Why does averaging classical spin trajectories give the quantum magnetization of an Ising chain?

I model a chain of Yb⁺ ions as N spins 1/2 with

H = Σ_(j<k) Jⱼₖ σⱼᶻσₖᶻ,  Jⱼₖ = J/|j − k|^α,

all polarized along +x at t = 0. In the discrete truncated Wigner method I draw classical vectors from a phase space of four points per ion and let them precess. Their average is supposed to equal

⟨σⱼˣ⟩ = Π_(k≠j) cos(2Jⱼₖt/ħ)

with no error. What is the smallest chain on which I can check this by hand? Why does it work, and does it work for correlations too?

Answer

Take three ions, the smallest chain with two different distances, so that the power law enters. It has eight trajectories, and we can sum them all. Below, the σ are Pauli matrices with eigenvalues ±1, the Jⱼₖ are constant energies, and the chain evolves under H alone.

1. The phase space

For one spin, label four points by q, p = 0 or 1 and define the Wootters operators

A(q,p) = (1 + s·σ)/2,  s = (sˣ, sʸ, sᶻ) = ((−1)^p, (−1)^(q+p), (−1)^q).

Each vector has s·s = 3, and two different ones have s·s′ = −1. Hence Tr(AA′) = (1 + s·s′)/2 is 2 for equal points and 0 for different ones. The four A are thus an orthogonal basis of the 2 × 2 matrices, and a density matrix expands as

ρ = Σ W A,  W(q,p) = Tr(ρA)/2 = (1 + s·⟨σ⟩)/4.

It follows that ⟨O⟩ = Σ W Tr(AO) for any operator O. In particular, Tr(Aσ) = s.

Any two points form a line. Their vectors agree in one component and are opposite in the other two, so

W(q,0) + W(q,1) = [1 + (−1)^q ⟨σᶻ⟩]/2,
W(0,p) + W(1,p) = [1 + (−1)^p ⟨σˣ⟩]/2,
W(0,n) + W(1,1−n) = [1 + (−1)^n ⟨σʸ⟩]/2,  n = 0 or 1.

These six line sums are the probabilities of the outcomes of the three Pauli measurements.

For the +x state, W = (1 + sˣ)/4 is 1/2 at the two points with p = 0 and zero at the others. The initial vector is therefore

s(0) = (1, m, m),  m = ±1 with equal probability.

For N spins, A is the tensor product of the single-spin operators and W = Tr(ρA)/2^N. For a product state W factorizes, so each ion gets its own independent sign mⱼ.

2. The trajectories

With Bⱼ = Σ_(k≠j) Jⱼₖσₖᶻ, the Heisenberg equations are

dσⱼˣ/dt = −2Bⱼσⱼʸ/ħ,  dσⱼʸ/dt = 2Bⱼσⱼˣ/ħ,  dσⱼᶻ/dt = 0.

The truncated Wigner rule replaces each σ by the number s, both in these equations and in an observable made of Pauli matrices on different sites. It then averages over the initial W. I write this average as ⟨…⟩_W.

Every sᶻ is constant, so each vector rotates uniformly about z. With s⁺ = sˣ + isʸ and θⱼₖ = 2Jⱼₖt/ħ,

sⱼ⁺(t) = sⱼ⁺(0) exp(iφⱼ),  φⱼ = Σ_(k≠j) θⱼₖ sₖᶻ.  (1)

For our initial vectors this gives sⱼˣ(t) = cos φⱼ − mⱼ sin φⱼ.

3. Three ions, classically

Put a = θ₁₂ = θ₂₃ = 2Jt/ħ and b = θ₁₃ = a/2^α. Then φ₁ = am₂ + bm₃ and φ₂ = a(m₁ + m₃). Ion 3 is the mirror image of ion 1. Reversing all three signs leaves each sⱼˣ unchanged, so the eight trajectories form four pairs:

m₁ m₂ m₃ | s₁ˣ(t) | s₂ˣ(t)
+ + + | cos(a+b) − sin(a+b) | cos 2a − sin 2a
+ + − | cos(a−b) − sin(a−b) | 1
+ − + | cos(a−b) + sin(a−b) | cos 2a + sin 2a
+ − − | cos(a+b) + sin(a+b) | 1

The sines cancel in the average, leaving

⟨s₁ˣ⟩_W = [cos(a+b) + cos(a−b)]/2 = cos a cos b,
⟨s₂ˣ⟩_W = (1 + cos 2a)/2 = cos² a.  (2)

4. Three ions, quantum mechanically

The initial state is the equal superposition of the eight σᶻ eigenstates |m₁m₂m₃⟩. Each acquires the phase factor exp(−iEt/ħ), where

Et/ħ = [a(m₁m₂ + m₂m₃) + b m₁m₃]/2.

The operator σ₁ˣ connects two states that differ in m₁, whose phases differ by m₁(am₂ + bm₃). The same reasoning applies to σ₂ˣ. Summing over all signs,

⟨σ₁ˣ⟩ = (1/8) Σ exp[im₁(am₂ + bm₃)] = cos a cos b,
⟨σ₂ˣ⟩ = (1/8) Σ exp[im₂a(m₁ + m₃)] = cos² a.

These equal (2) at all times. They are also your product formula for N = 3, with one cosine for each partner of the ion.

5. Why it works for any N

Let σ⁺ = σˣ + iσʸ. Since [σᶻ, σ⁺] = 2σ⁺, and Bⱼ commutes with H and with the operators of ion j,

σⱼ⁺(t) = σⱼ⁺ exp(2iBⱼt/ħ) = σⱼ⁺ Π_(k≠j) (cos θⱼₖ + iσₖᶻ sin θⱼₖ).

Each term of the expanded product has at most one Pauli matrix per site. Taking the trace with A therefore replaces each σ by its s:

Tr[Aσⱼ⁺(t)] = sⱼ⁺(0) Π_(k≠j) (cos θⱼₖ + isₖᶻ sin θⱼₖ).  (3)

At every phase-space point sₖᶻ = ±1, so each bracket equals exp(iθⱼₖsₖᶻ). The right side of (3) is then the trajectory (1). The classical motion thus reproduces the Heisenberg operator point by point, before any averaging. Together with the conservation of σⱼᶻ, this makes all single-spin averages exact for any couplings Jⱼₖ and any initial ρ, provided W is used with its sign where it is negative.

In the +x state the mⱼ are independent and have zero mean. Averaging (3) gives

⟨σⱼˣ⟩ = ⟨sⱼˣ⟩_W = Π_(k≠j) cos(2Jⱼₖt/ħ),

and ⟨σⱼʸ⟩ = 0. The conserved ⟨σⱼᶻ⟩ is zero as well.

6. A correlation that comes out wrong

Consider σ₁ʸσ₂ʸ in the three-ion chain. With σ⁻ = σˣ − iσʸ,

⟨σ₁ʸσ₂ʸ⟩ = Re(⟨σ₁⁺σ₂⁻⟩ − ⟨σ₁⁺σ₂⁺⟩)/2.

Both products commute with σ₁ᶻσ₂ᶻ, so their evolution comes from the couplings to ion 3. This gives ⟨σ₁⁺σ₂⁻⟩ = cos(a−b) and ⟨σ₁⁺σ₂⁺⟩ = cos(a+b), hence

⟨σ₁ʸσ₂ʸ⟩ = sin a sin b.  (4)

On the trajectories the coupling between ions 1 and 2 does not drop out. The mean of (1 + im) exp(±iam) over m = ±1 is cos a ∓ sin a. With s⁻ the complex conjugate of s⁺, equation (1) gives

⟨s₁⁺s₂⁻⟩_W = (cos a + sin a)² cos(a−b),
⟨s₁⁺s₂⁺⟩_W = (cos a − sin a)² cos(a+b),

and therefore

⟨s₁ʸs₂ʸ⟩_W = sin a sin b + sin 2a cos a cos b.  (5)

The excess of (5) over (4) begins as 4Jt/ħ. Its origin is visible in the time derivative of σ₁ʸσ₂ʸ, which contains

(2J/ħ)(σ₁ˣ σ₂ᶻσ₂ʸ + σ₁ʸσ₁ᶻ σ₂ˣ).

Here two Pauli matrices meet on one site. Since σʸσᶻ = −σᶻσʸ = iσˣ, the two quantum terms cancel. The initial classical vectors have sˣ = 1 and sʸsᶻ = 1, so the two classical terms add up to 4J/ħ.

7. Numbers

Take the assumed model parameters J/h = 100 Hz and α = 1, so that J₁₃/h = 50 Hz. The results below belong to this model. Each entry gives the quantum value first and the average of the eight trajectories second.

t (ms) | x component, ion 1 | x component, ion 2 | yy correlation, ions 1 and 2
0.3 | 0.913 / 0.913 | 0.864 / 0.864 | 0.069 / 0.694
0.8 | 0.470 / 0.470 | 0.287 / 0.287 | 0.407 / 0.832
1.6 | -0.228 / -0.228 | 0.181 / 0.181 | 0.764 / 0.940
4.5 | -0.769 / -0.769 | 0.655 / 0.655 | -0.182 / 0.550

The magnetizations agree in every row, while the correlation is already off by 0.625 in the first.

The quantum and trajectory curves for the magnetization of ion 1 lie on top of each other, while those for the yy correlation of ions 1 and 2 meet only at isolated times. They are plotted against a = 2Jt/ħ for the three-ion chain with α = 1. The trajectory average (5) rises linearly from t = 0, whereas the quantum correlation (4) starts quadratically.

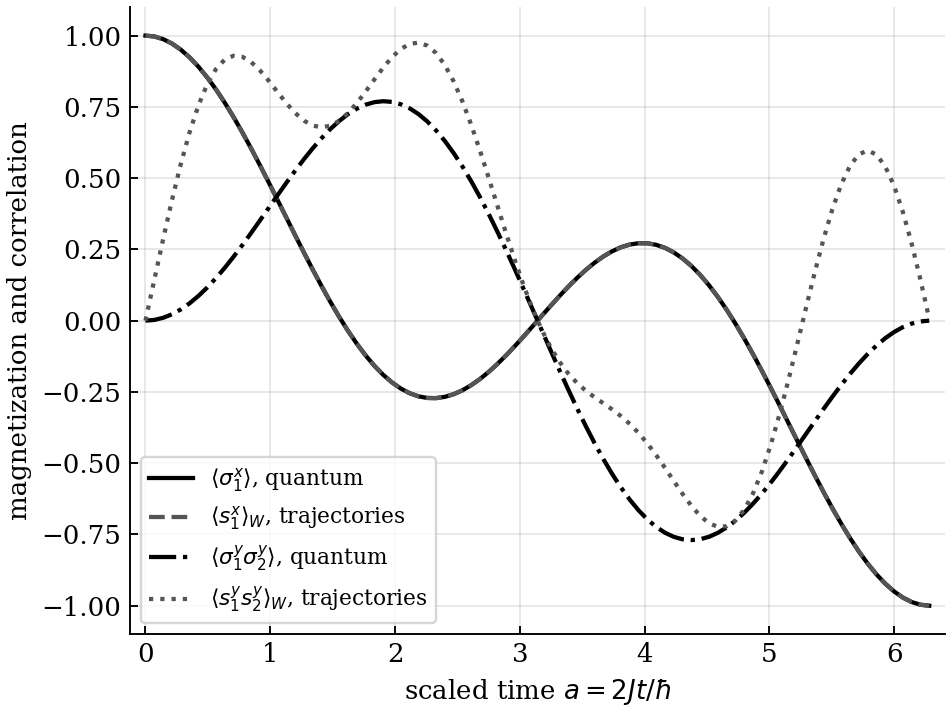

At a = π/2, that is t = πħ/(4J) = 1.25 ms, both expressions in (2) vanish, and so does the whole Bloch vector of every ion. The state of the chain is pure, so each ion is then maximally entangled with the other two. The eight trajectories still give each ion's reduced density matrix, (1 + ⟨s⟩_W·σ)/2, correctly at that time and at every other.